# Convexity and uniqueness of the gas-solid equilibrium

**Claim.** At fixed temperature $T$ and pressure $P$, take an ideal gas with amounts $n_i$, total $N=\sum_i n_i>0$, and pure solids with amounts $m_s$. Along a straight line $n_i+t v_i$, $m_s+t w_s$, at positive $n_i$,

$$\left.\frac{d^2G}{dt^2}\right|_{t=0}=RT\left[\sum_i\frac{v_i^2}{n_i}-\frac{(\sum_i v_i)^2}{N}\right]\ge 0 ,$$

and every local minimum of $G$ under the element balances is global. The equilibrium amounts are unique if the element vector of the equilibrium gas and those of the solids with zero driving force are linearly independent.

## Common ground

The Gibbs energy is

$$G=\sum_i n_i\left[\mu_i^\circ+RT\ln\frac{P\,n_i}{P^\circ N}\right]+\sum_s m_s\mu_s^\circ ,$$

with $0\ln 0=0$. Let $a_i$ and $b_s$ be the element vectors of gas species and solids, in the order (Si, C, H). The feasible states have nonnegative amounts and satisfy

$$\sum_i n_i a_i+\sum_s m_s b_s=B .$$

The model for Si-C-H at 1700 K has the gas species H₂, CH₄, C₂H₂ and Si, and the solids graphite and SiC. SiC is listed twice, as polytypes I and II. Three premises hold in it:

1. Hydrogen is present and no solid contains it, so $N>0$ in every feasible state.
2. Some feasible state has all gas amounts positive.
3. The gas vectors span the element space: H₂, CH₄ and Si suffice.

**Predict.** Can a gas species have amount zero at a local minimum?

No. Move from such a state towards the state of premise 2. The missing species enters at a positive rate while its chemical potential tends to $-\infty$, so $G$ falls at first. Hence all $n_i>0$ at a local minimum.

There, every gas reaction, $\sum_i v_i a_i=0$, must give $\sum_i v_i\mu_i=0$. So a vector $\lambda$ of element potentials exists with $\mu_i=a_i\cdot\lambda$, and premise 3 makes it unique. Forming one mole of solid $s$ from the gas changes $G$ at the rate

$$D_s=\mu_s^\circ-b_s\cdot\lambda .$$

The driving force for deposition is $-D_s$. Deposition is an allowed move, so $D_s\ge0$. If $m_s>0$, removal is allowed too, so $D_s=0$. Together,

$$\mu_i=a_i\cdot\lambda,\qquad D_s\ge 0,\qquad m_sD_s=0. \tag{1}$$

## Route A: curvature along a line

Differentiating $G$ once gives $\mu_i=\mu_i^\circ+RT\ln(Pn_i/P^\circ N)$, because the derivatives of the logarithms sum to $1-N/N=0$. A second differentiation gives

$$\frac{\partial\mu_i}{\partial n_j}=RT\left(\frac{\delta_{ij}}{n_i}-\frac1N\right).$$

The solids enter linearly and add no curvature. Contracting with $v_iv_j$ yields the bracket in the claim.

**Predict.** The bracket is a difference. Which sum of squares shows its sign?

With $V=\sum_i v_i$,

$$\sum_i n_i\left(\frac{v_i}{n_i}-\frac VN\right)^2=\sum_i\frac{v_i^2}{n_i}-\frac{2V^2}{N}+\frac{V^2}{N}=\sum_i\frac{v_i^2}{n_i}-\frac{V^2}{N}.$$

It is nonnegative, and it vanishes if and only if all ratios $v_i/n_i$ are equal.

**Local implies global.** Let $p$ be a local minimum, $q$ any feasible state, and $\varphi(t)=G(p+t(q-p))$. All gas amounts are positive for $0\le t<1$, so $\varphi''\ge0$ there. By continuity at $t=1$, $\varphi$ is convex on $[0,1]$:

$$\varphi(t)\le(1-t)\varphi(0)+t\varphi(1).$$

If $G(q)<G(p)$, then $\varphi(t)<\varphi(0)$ for every small positive $t$, which contradicts the local minimum. So $p$ is global.

**Uniqueness.** Let $p$ and $q$ both be minima. Convexity bounds $\varphi$ from above by the minimum value, and minimality bounds it from below by the same value. So $\varphi$ is constant and $\varphi''(0)=0$.

**Predict.** What may still differ between the two gases?

Their size: $v_i=c\,n_i$ with one constant $c$. The mole fractions $x_i$ agree, hence so do $\mu_i$, $\lambda$ and $D_s$. By (1), solids with $D_s>0$ are absent from both states. With $a(x)=\sum_i x_ia_i$, the difference of the element balances is

$$cN\,a(x)+\sum_{s:\,D_s=0}w_s b_s=0 .$$

Linear independence forces $c=0$ and every $w_s=0$. The states coincide.

## Route B: distance from a tangent plane

This route starts from a finite difference of $G$. Choose a reference state $n'$ with positive gas amounts and mole fractions $x_i'$. Since $G_{\rm gas}=\sum_i n_i\mu_i$, the tangent plane at $n'$ has the height $\sum_i n_i\mu_i(x')$ at $n$. The height of $G$ above it is therefore

$$E=\sum_i n_i\left[\mu_i(x)-\mu_i(x')\right]=NRT\sum_i x_i\ln\frac{x_i}{x_i'} . \tag{2}$$

The solids contribute nothing to $E$, since their part of $G$ is its own tangent plane.

**Predict.** Some logarithms in (2) are negative. Can the sum be?

Use $\ln z\le z-1$, with equality at $z=1$ alone. Summing over species with $x_i>0$,

$$\sum_i x_i\ln\frac{x_i}{x_i'}\ge\sum_i(x_i-x_i')=1-\sum_{x_i>0}x_i'\ge0 .$$

So $E\ge0$, and $E=0$ if and only if $x=x'$. On states with positive gas amounts, $G$ lies on or above each of its tangent planes, which is convexity.

**Second variation.** Put $n_i=n_i'+tv_i$ in (2). From $y\ln(y/y')=tv+t^2v^2/(2y')+O(t^3)$ for $y=y'+tv$, applied to each $n_i$ and to $N$,

$$E=\frac{t^2}{2}RT\left[\sum_i\frac{v_i^2}{n_i'}-\frac{V^2}{N'}\right]+O(t^3).$$

The terms linear in $t$ cancel. Because $E\ge0$ for either sign of $t$, the bracket is nonnegative, and the claimed second variation follows.

**Local implies global.** Take as reference a local minimum, marked by a star. It satisfies (1). For any feasible state,

$$G-G^*=\sum_i\mu_i^*(n_i-n_i^*)+\sum_s\mu_s^\circ(m_s-m_s^*)+E .$$

**Predict.** Insert $\mu_i^*=a_i\cdot\lambda$ and $\mu_s^\circ=b_s\cdot\lambda+D_s$. What survives?

The terms in $\lambda$ combine to $\lambda\cdot(B-B)=0$, and $D_sm_s^*=0$. Therefore

$$G-G^*=NRT\sum_i x_i\ln\frac{x_i}{x_i^*}+\sum_s D_s m_s\ \ge 0 . \tag{3}$$

The local minimum is global. The proof used (1) alone, so any feasible state with positive gas amounts that satisfies (1) is a global minimum.

**Uniqueness.** Another minimum makes both sums in (3) zero. It has $x=x^*$ and no solid with $D_s>0$, so its amounts solve

$$N\,a(x^*)+\sum_{s:\,D_s=0}m_sb_s=B .$$

Linear independence allows one solution.

## Try it on the model

Set $P=P^\circ$. The standard potentials below are assumed model parameters, relative to zero levels for H₂, graphite and a silicon reference state.

| Species | Element vector | $\mu^\circ$ (kJ/mol) |
|---|---|---|
| H₂ | (0, 0, 2) | 0 |
| CH₄ | (0, 1, 4) | 90 |
| C₂H₂ | (0, 2, 2) | 130 |
| Si gas | (1, 0, 0) | 200 |
| graphite | (0, 1, 0) | 0 |
| SiC I | (1, 1, 0) | −50 |
| SiC II | (1, 1, 0) | 2 above SiC I |

The charge holds 0.1 mol Si, 0.3 mol C and 2 mol H. Try a state with graphite and SiC I present. Then $\lambda_{\rm C}=0$ and $\lambda_{\rm Si}=\mu^\circ_{\rm I}$. With $y=\exp(2\lambda_{\rm H}/RT)$, the mole fractions sum to one when

$$y+y^2e^{-\mu^\circ_{\rm CH_4}/RT}+y\,e^{-\mu^\circ_{\rm C_2H_2}/RT}+e^{(\mu^\circ_{\rm I}-\mu^\circ_{\rm Si})/RT}=1 .$$

The root gives $x^*$ = 0.998 for H₂, 0.00171 for CH₄, 1.01 × 10⁻⁴ for C₂H₂ and 2.08 × 10⁻⁸ for Si. The balances then give 0.998 mol gas, 0.100 mol SiC I and 0.198 mol graphite. These amounts are positive and $D_{\rm II}$ = 2 kJ/mol is positive, so (1) holds and the state is a global minimum.

**Predict.** Is it unique, although the two SiC vectors are equal?

Yes. SiC II has $D_s>0$ and drops out of the test. The remaining vectors give

$$\det\begin{pmatrix}a_{\rm Si}&1&0\\a_{\rm C}&1&1\\a_{\rm H}&0&0\end{pmatrix}=a_{\rm H}>0 ,$$

where the first column is $a(x^*)$. If both polytypes had the same $\mu^\circ$, both would have $D_s=0$ and the vectors would be dependent. SiC could then be shifted from I to II at constant $G$, and the amounts would not be unique.

Now compare a feasible state with 0.750 mol H₂, 0.1 mol CH₄, 0.05 mol C₂H₂, 0.01 mol Si gas, 0.0400 mol SiC I, 0.05 mol SiC II and 0.0100 mol graphite. All its gas amounts are positive, which confirms premise 2. In (3), the gas term is 10.2 kJ and the polytype term 0.100 kJ. Their sum, 10.3 kJ, equals the difference of the two Gibbs energies computed directly.

How does the Gibbs energy run between these two states? The plot shows $G-G^*$ from (3) along the straight segment from the equilibrium state at $t=0$ to the comparison state at $t=1$, with the temperature of 1700 K, the pressure $P=P^\circ$ and the element amounts held fixed. The curve rises from zero and stays below the chord between its ends, as convexity requires.

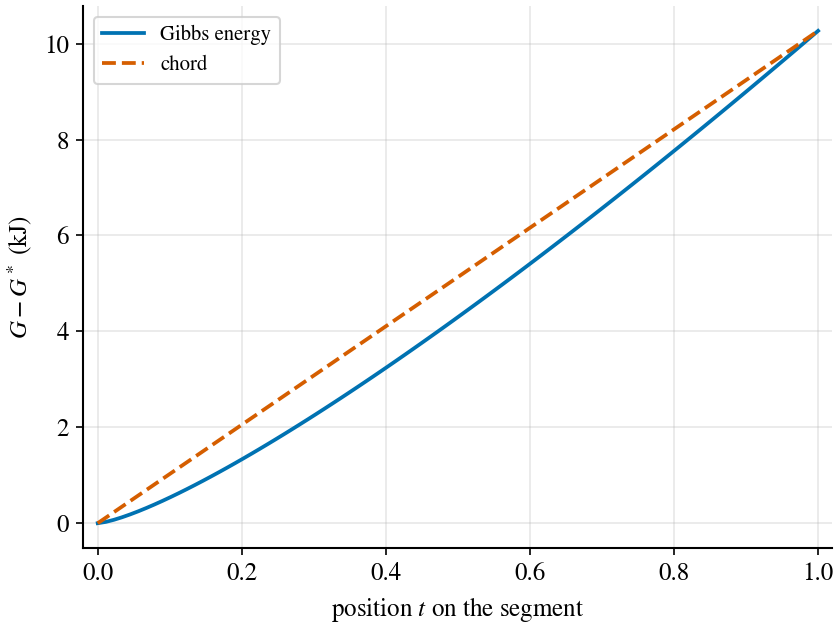

## What each route assumes

Both routes assume fixed $T$ and $P$, an ideal gas, pure solids whose Gibbs energy is linear in their amounts, and premises 1 to 3.

| Step | Route A | Route B |
|---|---|---|
| Smoothness of $G$ at positive gas amounts | two derivatives | one derivative for (2) and (3); an expansion to second order for the second variation |
| Source of the sign | a sum of squares | $\ln z\le z-1$ |
| Local implies global | convexity along a segment, continuity at its end | element potentials and conditions (1) |
| Uniqueness | zero curvature between two minima, then (1) and independence | both terms of (3) zero, then independence |